A crystal surface can lower its free energy by moving atoms around, but its mean slope is fixed by how the sample was cut. The figure shows a model free energy $f$ per unit of horizontal base area against the local slope $p$, for an unnamed crystal whose surface tension varies with orientation; $\varepsilon$ sets the strength of that variation. Heights vary along one direction only, and the energy of any corners between differently tilted parts is neglected.

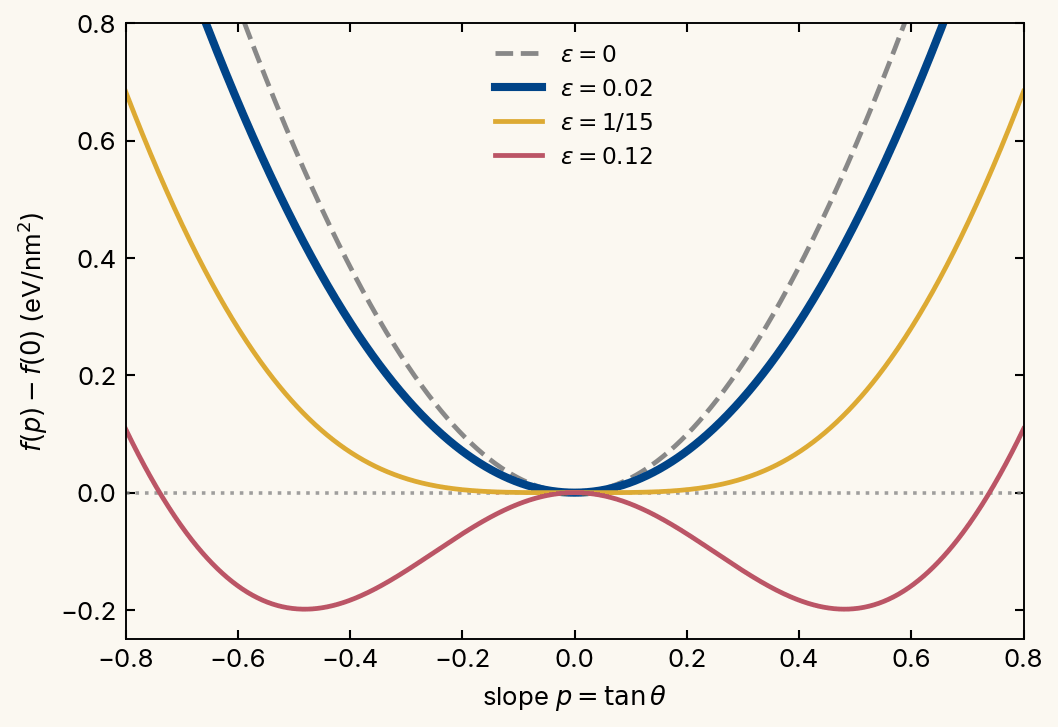

**Exercise.** Two samples are cut from the crystal with $\varepsilon=0.12$. Sample A has mean slope 0, sample B mean slope 0.4. Each carries a very shallow ripple, and atoms can diffuse along the surface.

1. Does the ripple grow or decay on each sample?
2. Which surface shape has the lowest free energy for sample B, and how much does it save compared with a uniform slope of 0.4?

**Solution.**

*1.* A ripple makes some parts of the surface slightly steeper than the mean and others slightly less steep. Take two such slopes on the salmon curve and join them by a chord. The chord's height at the mean slope is the free energy of the mixture; the curve's height there is that of the uniform surface.

For A, the chord passes below the hilltop at $p=0$. Rippling lowers the free energy, so the ripple grows. For B, the curve at $p=0.4$ bends upwards and a short chord lies above it. The ripple costs free energy and decays.

This is what the second derivative does in the chemical potential of a surface atom, $\mu=-\Omega f''(p)\,h_{xx}$, where $\Omega$ is the atomic volume and $h_{xx}$ the second derivative of the height along $x$. Its sign decides whether atoms leave the crests or gather there. To find the slope at which the fate of a ripple switches, slide a ruler along the salmon flank until the bending changes sides.

*2.* Now allow long chords. The lowest one touches both minima, at $p\approx\pm0.48$, and runs level at about $-0.20$ eV/nm². It passes beneath the curve at $p=0.4$, where $f(p)-f(0)\approx-0.18$ eV/nm². The best shape is therefore a hill-and-valley surface with facets of these two slopes. If the uphill facets cover a fraction $w$ of the base,

$$0.48\,w-0.48\,(1-w)=0.4,\qquad w=\frac{0.88}{0.96}\approx0.92 .$$

The saving is roughly $0.02$ eV/nm².

Sample B is thus metastable: it smooths out every gentle ripple, although a faceted shape would be lower in free energy. To get there, it must first form patches tilted the opposite way. Slope plays the part that composition plays in a demixing alloy: A lies inside the spinodal, while B lies between the spinodal and the coexistence line.